# Linear ordering rate and selected period in the Ohta–Kawasaki model

A block copolymer film quenched from its disordered state amplifies some composition waves and damps others. The Ohta–Kawasaki model gives the rate of each wave, and with it the period that appears first and the condition for any period to appear. Here the copolymer is diluted with homopolymer, which shifts one coefficient of the model. The rate is derived twice, first from a flux law and then from a balance of free energy and dissipation.

## Model and result

Let $\psi(\mathbf r,t)$ be the local volume fraction of the first monomer species minus that of the second. The blend is symmetric, so the spatial mean of $\psi$ is zero, and the disordered state is $\psi=0$. The domain is a periodic box of volume $V$. Free energy is divided by a fixed reference energy density, so that $F$ has the dimension of a volume:

$$
F[\psi]=\int\left[\frac{\kappa}{2}|\nabla\psi|^2-\frac a2\psi^2+\frac u4\psi^4+\frac B2|\nabla w|^2\right]d\mathbf r,\qquad -\nabla^2 w=\psi .
$$

The auxiliary field $w$ has zero mean. The constants $\kappa$, $u$ and $B$ are positive, while $a$ may have either sign. The terms have these roles:

- $\kappa$ penalises steep composition gradients and so suppresses short waves.
- $a$, when positive, rewards separation of the two species.
- $u$ limits the amplitude.
- $B$ represents the chemical link between the blocks. It penalises long waves, because $w$ grows with wavelength at fixed $\psi$.

Composition is conserved: $\partial_t\psi=-\nabla\cdot\mathbf j$, with flux $\mathbf j$ and a constant mobility $M>0$. A wave of wave vector $\mathbf q$ and wave number $q=|\mathbf q|>0$ changes as $e^{s(q)t}$ while its amplitude is small, with

$$
s(q)=M\left(aq^2-\kappa q^4-B\right).
$$

For $a>0$ the fastest wave has

$$
q_f^2=\frac{a}{2\kappa},\qquad \lambda_f=2\pi\sqrt{\frac{2\kappa}{a}},\qquad s(q_f)=M\left(\frac{a^2}{4\kappa}-B\right).
$$

Ordering requires $a>0$ together with $B<a^2/(4\kappa)$, which is the single condition $a>2\sqrt{\kappa B}$. The sign of $a$ has to be stated, since $a^2$ alone doesn't distinguish attraction from repulsion. In these formulas $q$ is treated as continuous, which is the limit of a large box.

## Derivation 1: flux law and plane waves

**Chemical potential.** Change $\psi$ by a small $\delta\psi$ of zero mean, and let $\delta w$ be the matching change of $w$. Integration by parts in the periodic box gives

$$
\int B\,\nabla w\cdot\nabla\delta w\,d\mathbf r=\int B\,w\,(-\nabla^2\delta w)\,d\mathbf r=\int B\,w\,\delta\psi\,d\mathbf r .
$$

The gradient term gives $-\kappa\nabla^2\psi$ by the same step. The chemical potential is therefore, up to a spatial constant,

$$
\mu=-a\psi+u\psi^3-\kappa\nabla^2\psi+Bw .
$$

**Equation of motion.** Take the flux law $\mathbf j=-M\nabla\mu$. Conservation then gives $\partial_t\psi=M\nabla^2\mu$. Since $\nabla^2w=-\psi$, the nonlocal term becomes local:

$$
\partial_t\psi=M\left[-a\nabla^2\psi-\kappa\nabla^4\psi-B\psi+u\nabla^2(\psi^3)\right].
$$

**Linearisation.** About $\psi=0$ the last term is of third order in the amplitude. It contributes nothing to the linear equation

$$
\partial_t\psi=M\left[-a\nabla^2\psi-\kappa\nabla^4\psi-B\psi\right].
$$

The coefficients are constant, so each Fourier component evolves independently. Insert $\psi\propto e^{i\mathbf q\cdot\mathbf r+st}$, for which $\nabla^2\to-q^2$ and $\nabla^4\to q^4$:

$$
s(q)=M\left(aq^2-\kappa q^4-B\right).
$$

**Fastest wave.** Write $X=q^2>0$. Then

$$
\frac{ds}{dX}=M(a-2\kappa X),\qquad \frac{d^2s}{dX^2}=-2M\kappa<0 .
$$

For $a>0$ the maximum lies at $X=a/(2\kappa)$. Substitution gives

$$
s(q_f)=M\left(\frac{a^2}{2\kappa}-\frac{a^2}{4\kappa}-B\right)=M\left(\frac{a^2}{4\kappa}-B\right).
$$

This is positive when $B<a^2/(4\kappa)$. For $a\le0$, both $aq^2\le0$ and $-\kappa q^4<0$, so every wave decays. The disordered state is thus linearly unstable precisely when $a>2\sqrt{\kappa B}$.

**Growing band.** Above this threshold, setting $s=0$ gives the edges of the band of growing waves:

$$
q_\pm^2=\frac{a\pm\sqrt{a^2-4\kappa B}}{2\kappa}.
$$

The rate depends on the length of $\mathbf q$ and not on its direction. Linear growth in this isotropic model therefore selects a period but no line orientation.

## Derivation 2: free energy against dissipation

This route uses neither the chemical potential nor the equation of motion. It finds the rate from Onsager's variational principle: at a given state, the actual flux minimises

$$
\mathcal R=\dot F+\Phi,\qquad \Phi=\int\frac{|\mathbf j|^2}{2M}\,d\mathbf r,
$$

subject to $\dot\psi=-\nabla\cdot\mathbf j$. Here $\Phi$ is the dissipation function and a dot denotes a time derivative.

**Energy of the waves.** Expand the composition in real waves, taking one vector from each pair $\pm\mathbf q$:

$$
\psi=\sum_{\mathbf q}\left[A_{\mathbf q}\cos(\mathbf q\cdot\mathbf r)+C_{\mathbf q}\sin(\mathbf q\cdot\mathbf r)\right].
$$

The zero wave vector is absent because the mean is zero. Each wave contributes to $w$ with its amplitude divided by $q^2$. The squares of sine and cosine average to $1/2$, and different waves are orthogonal. Hence

$$
F=\frac V4\sum_{\mathbf q}\left(A_{\mathbf q}^2+C_{\mathbf q}^2\right)g(q)+\frac u4\int\psi^4d\mathbf r,\qquad g(q)=\kappa q^2-a+\frac B{q^2}.
$$

**Dissipation of the waves.** Consider one cosine wave and drop its index. A flux that produces $\dot\psi=\dot A\cos(\mathbf q\cdot\mathbf r)$ is

$$
\mathbf j=-\frac{\dot A}{q^2}\,\mathbf q\,\sin(\mathbf q\cdot\mathbf r),
$$

as taking its divergence confirms. Any other admissible flux differs from it by a divergence-free field. The flux above is a gradient of a periodic function, so it is orthogonal to that field. The added field raises $\Phi$ and leaves $\dot F$ unchanged, so the minimum has none of it. The dissipation function of the wave is then

$$
\Phi=\frac{V}{2M}\,\frac{\dot A^2}{q^2}\,\frac12=\frac{V\dot A^2}{4Mq^2}.
$$

The fluxes of different waves are orthogonal too. To second order in the amplitudes and their rates, $\mathcal R$ is therefore a sum of independent contributions, with the same form for sines and cosines.

**Minimisation.** For one wave,

$$
\mathcal R=\frac V2A\dot A\,g(q)+\frac{V\dot A^2}{4Mq^2}.
$$

The coefficient of $\dot A^2$ is positive, so the stationary point is a minimum:

$$
\frac V2A\,g(q)+\frac{V\dot A}{2Mq^2}=0
\quad\Longrightarrow\quad
\dot A=-Mq^2g(q)A=M\left(aq^2-\kappa q^4-B\right)A .
$$

The factor multiplying $A$ is $s(q)$.

**Fastest wave.** Completing the square replaces differentiation:

$$
s(q)=M\left[\frac{a^2}{4\kappa}-B-\kappa\left(q^2-\frac a{2\kappa}\right)^2\right].
$$

For $a>0$ the squared term vanishes at $q^2=a/(2\kappa)$, which gives the fastest wave and its rate. In a finite periodic box, the fastest wave is the allowed one whose $q^2$ lies nearest to $a/(2\kappa)$.

**Ordering condition.** The energy coefficient can also be written as a square plus a constant:

$$
g(q)=\left(\sqrt\kappa\,q-\frac{\sqrt B}{q}\right)^2+2\sqrt{\kappa B}-a .
$$

If $a\le2\sqrt{\kappa B}$, then $g(q)\ge0$ for every wave. The quartic term is positive for any nonzero $\psi$, so every modulated state has $F>0$, above the disordered state at $F=0$. This holds at any amplitude. If $a>2\sqrt{\kappa B}$, a wave with $q^2=\sqrt{B/\kappa}$ has $g<0$, and a small amplitude of it lowers $F$. The energetic threshold therefore coincides with the threshold of linear growth.

## What each route assumes

Both routes share the free energy, the periodic box, zero mean composition, conserved composition, and constant positive $\kappa$, $B$, $u$ and $M$. Both omit thermal noise, flow and guiding fields.

| Step | Derivation 1 | Derivation 2 |
|---|---|---|
| Law of motion | Flux law $\mathbf j=-M\nabla\mu$ | Minimum of $\dot F+\Phi$ with quadratic $\Phi$ |
| Small amplitude | Terms linear in $\psi$ are kept in the equation of motion | Terms quadratic in amplitudes and rates are kept in $\mathcal R$ |
| Separation of waves | Constant coefficients of the linear equation | Orthogonality in energy and dissipation |
| Ordering condition | Sign of the largest growth rate | Sign of $g(q)$, with $u>0$ for the bound at any amplitude |

The first route doesn't need the sign of $u$, because the cubic term is absent from the linear equation. The second needs it for the statement that no modulated state lies below the disordered one.

## Dilution with homopolymer

Consider a model blend with a homopolymer volume fraction $\varphi$, made of equal volumes of the two species so that the mean of $\psi$ stays zero. Let $\varphi$ be uniform and constant in time, and let dilution shift the quadratic coefficient alone:

$$
a(\varphi)=a_n-b\varphi,\qquad b>0 .
$$

The ordering condition becomes a limit on the homopolymer fraction:

$$
\varphi<\varphi_c=\frac{a_n-2\sqrt{\kappa B}}{b}.
$$

The assumed parameters are $a_n$ = 1.5, $b$ = 2, $\kappa$ = 10 nm², $B$ = 0.02 nm⁻² and $M$ = 1 nm²/s. They give $\varphi_c$ = 0.303. The table lists the wave with the largest $s$ at four fractions.

| $\varphi$ | $a$ | $\lambda_f$ (nm) | $s(q_f)$ (s⁻¹) |
|---|---|---|---|
| 0 | 1.50 | 22.9 | 0.0362 |
| 0.1 | 1.30 | 24.6 | 0.0222 |
| 0.2 | 1.10 | 26.8 | 0.0103 |
| 0.4 | 0.700 | 33.6 | −0.00775 |

In the last row the rate is negative: the wave listed is the slowest to decay, and the model blend stays disordered. Among the ordering blends, dilution lengthens the fastest period and slows its growth. The time for the amplitude to grow by a factor $e$ is $1/s(q_f)$. It rises from 27.6 s without homopolymer to 97.6 s at $\varphi$ = 0.2.

Wave number $q$ is varied in the plot of the rate $s(q)$ for the four fractions of the table, with $\kappa$ = 10 nm², $B$ = 0.02 nm⁻² and $M$ = 1 nm²/s held fixed. Dilution lowers the maximum of the curve and moves it to smaller $q$. At $\varphi$ = 0.4 the whole curve lies below zero, so no wave grows.

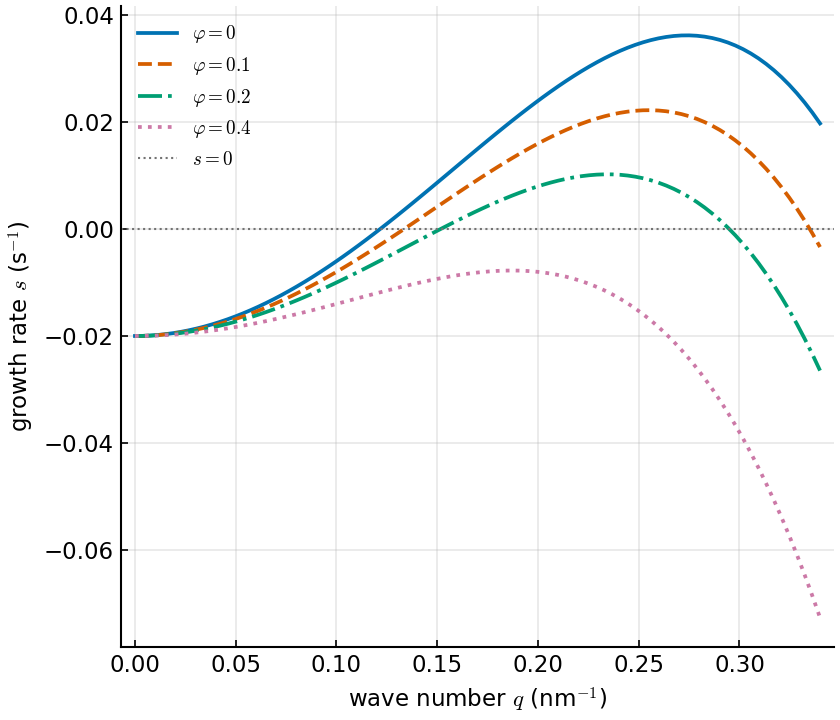

**The first period and the period of lowest energy.** A single cosine of amplitude $A$ has

$$
\frac FV=\frac{g(q)\,A^2}{4}+\frac{3u\,A^4}{32},
$$

because $\cos^4$ averages to $3/8$. For $g<0$ the minimum over $A$ lies at $A^2=-4g/(3u)$ and equals $-g^2/(6u)$. The lowest energy thus belongs to the most negative $g$, which by the square above occurs at

$$
q_e^2=\sqrt{\frac B\kappa},\qquad \lambda_e=2\pi\left(\frac\kappa B\right)^{1/4},\qquad \frac{\lambda_f}{\lambda_e}=\sqrt{\frac{2\sqrt{\kappa B}}{a}} .
$$

Whenever the blend orders, this ratio is below 1: the pattern that grows fastest is finer than the single-cosine pattern of lowest energy. In this model $\lambda_e$ = 29.7 nm at every dilution, since $\kappa$ and $B$ are held fixed. The ratio is 0.772 without homopolymer and 0.902 at $\varphi$ = 0.2. Dilution towards $\varphi_c$ brings the two periods together, while the growth rate falls to zero. A choice of $\varphi$ in this model therefore trades ordering speed against the mismatch between the first period and the period of lowest single-cosine energy.